# Coherency strain and the critical temperature of a model AlGaAs alloy

## Problem

A zincblende alloy modelled on Al$_x$Ga$_{1-x}$As is held at a growth temperature $T_g$ of 1000 K. Treat it as a regular solution on the group-III sublattice, with the molar Gibbs energy of mixing

$$g(x)=\Omega\,x(1-x)+RT\,[x\ln x+(1-x)\ln(1-x)].$$

Here $x$ is the Al fraction, $R$ is the gas constant, and a mole means a mole of formula units. The following parameters are assumed round values, so all numerical results describe the model.

| Parameter | Assumed value |
|---|---|
| Interaction parameter $\Omega$ | 2000 J/mol |
| Lattice constant $a$ | 0.565 nm |
| Lattice expansion coefficient $\eta=d\ln a/dx$ | 0.0015 |
| Elastic constant $C_{11}$ | 120 GPa |
| Elastic constant $C_{12}$ | 55 GPa |

Use these premises:

- The composition varies along $z=[001]$ about its mean $x_0$ and is uniform in each (001) plane.
- The crystal is laterally infinite, free of external load and coherent, meaning that its lattice planes continue without dislocations.
- Elasticity is linear, and $\eta$, the elastic constants and the molar volume $V$ are taken as constants.
- The modulation is treated in the long-wavelength limit of a bulk crystal, without gradient or surface energy.

**(a)** Derive the critical temperature for coherent decomposition.

**(b)** Evaluate it with and without strain, and test the stability of the alloy at $T_g$.

**(c)** Find the $\eta$ at which the coherent gap disappears. Compare with two alloys that have assumed coefficients of 0.015 and 0.04, all other parameters being unchanged.

## Solution

### (a) Critical temperature

**Elastic energy.** Write $x(z)=x_0+\delta(z)$, with the spatial average $\langle\delta\rangle=0$. A free layer would expand by the strain $\eta\delta$ in every direction. Coherence forces all layers to share one in-plane lattice constant. With constant stiffness and zero mean in-plane stress, this is the lattice constant of the mean composition. The elastic strain along each in-plane axis is therefore

$$\varepsilon_\parallel=-\eta\,\delta ,$$

with tension counted positive. Mechanical equilibrium without load makes the normal stress vanish:

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\parallel=0
\quad\Rightarrow\quad
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel .$$

The in-plane stress then defines the biaxial modulus $Y$:

$$\sigma_\parallel=(C_{11}+C_{12})\varepsilon_\parallel+C_{12}\varepsilon_{zz}=Y\varepsilon_\parallel,
\qquad
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Each of the two in-plane axes stores $\sigma_\parallel\varepsilon_\parallel/2$ per unit volume, giving $Y\eta^2\delta^2$ in total. Per mole, the elastic energy is $W\delta^2$, where

$$W=VY\eta^2 .$$

**Stability.** The coherent crystal has the molar Gibbs energy $\langle f\rangle$, with

$$f(x)=g(x)+W(x-x_0)^2 .$$

Insert a small wave $\delta=A\cos kz$ and expand to second order in its amplitude $A$. The linear term averages to zero and $\langle\delta^2\rangle=A^2/2$, so

$$\langle f\rangle-g(x_0)=\frac{A^2}{4}\left[g''(x_0)+2VY\eta^2\right].$$

The wave lowers the energy when $g''+2VY\eta^2<0$. Since

$$g''=\frac{RT}{x(1-x)}-2\Omega ,$$

the boundary of this instability, the coherent spinodal, lies at

$$T_s(x_0)=\frac{2x_0(1-x_0)(\Omega-W)}{R}.$$

For $\Omega>W$ its maximum, at $x_0=1/2$, is the coherent critical temperature:

$$\boxed{T_{c,\mathrm{coh}}=\frac{\Omega-VY\eta^2}{2R}}$$

Setting $W=0$, which lets each region adopt its own lattice constant, gives the strain-free value $T_c=\Omega/(2R)$. The lowering is thus independent of $\Omega$:

$$\Delta T_c=T_c-T_{c,\mathrm{coh}}=\frac{VY\eta^2}{2R}.$$

**Finite amplitudes.** Because $x(1-x)\le 1/4$, we have $f''\ge 4RT-2(\Omega-W)$ at every composition. Above $T_{c,\mathrm{coh}}$ the function $f$ is therefore convex, and Jensen's inequality gives $\langle f\rangle\ge f(x_0)=g(x_0)$. No layered profile, whatever its amplitude, then lowers the energy. If $W\ge\Omega$, this holds at every positive temperature and there is no coherent gap.

### (b) Numbers for the model alloy

The cubic cell holds four formula units. With the Avogadro constant $N_A$,

$$V=\frac{N_Aa^3}{4}=27.15\ \mathrm{cm^3/mol}.$$

The elastic constants give $Y=124.6\ \mathrm{GPa}$. Using $1\ \mathrm{GPa\,cm^3}=1\ \mathrm{kJ}$,

$$W=(27.15\ \mathrm{cm^3/mol})(124.6\ \mathrm{GPa})(0.0015)^2=7.61\ \mathrm{J/mol}.$$

Dividing $\Omega$, $\Omega-W$ and $W$ by $2R=16.63\ \mathrm{J/(mol\,K)}$ yields

$$T_c=120.3\ \mathrm{K},\qquad
T_{c,\mathrm{coh}}=119.8\ \mathrm{K},\qquad
\Delta T_c=0.46\ \mathrm{K}.$$

Strain lowers the critical temperature by 0.38 %. At $T_g$ the smallest curvature, at $x=1/2$, is

$$f''=4RT_g-2\Omega+2W=29.3\ \mathrm{kJ/mol}>0 .$$

The uniform alloy is thus stable at every composition. Since $T_g$ also exceeds $T_c$, mixing entropy stabilises it even without the strain term.

### (c) Closing the gap

The coherent gap disappears when $W=\Omega$, that is, when $|\eta|$ reaches

$$\eta^*=\sqrt{\frac{\Omega}{VY}}=0.0243.$$

This is 16 times the coefficient of the model AlGaAs. The three alloys compare as follows.

| $\eta$ | $W$ (kJ/mol) | $W/\Omega$ | $T_{c,\mathrm{coh}}$ (K) |
|---|---|---|---|
| 0.0015 | 0.00761 | 0.00381 | 119.8 |
| 0.015 | 0.761 | 0.381 | 74.5 |
| 0.04 | 5.41 | 2.71 | no coherent gap |

The relative lowering is $\Delta T_c/T_c=(\eta/\eta^*)^2$. A tenfold increase in $\eta$ therefore multiplies the shift by one hundred, from 0.46 K in the model AlGaAs to 46 K in the second alloy. In the third alloy $W$ exceeds $\Omega$, so coherent decomposition along [001] is suppressed at every positive temperature, although the strain-free gap still extends up to 120.3 K.

The coherent critical temperature falls along a parabola from the strain-free value $T_c$ to zero at $\eta^*=0.0243$, with the model AlGaAs almost at the top, the second alloy partway down and the third beyond the end. The plot shows $T_{c,\mathrm{coh}}=T_c\,[1-(\eta/\eta^*)^2]$ against $\eta$ at fixed $\Omega=2000$ J/mol, $V=27.15\ \mathrm{cm^3/mol}$ and $Y=124.6$ GPa. Past $\eta^*$ the curve is drawn at zero, since there is no coherent gap.

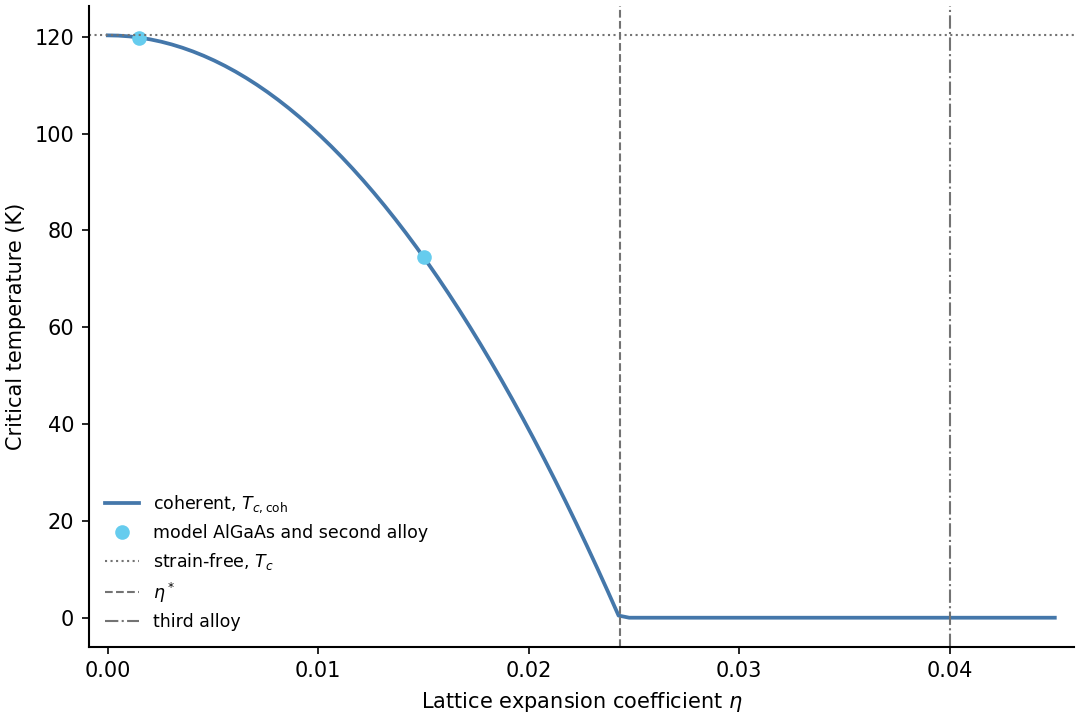

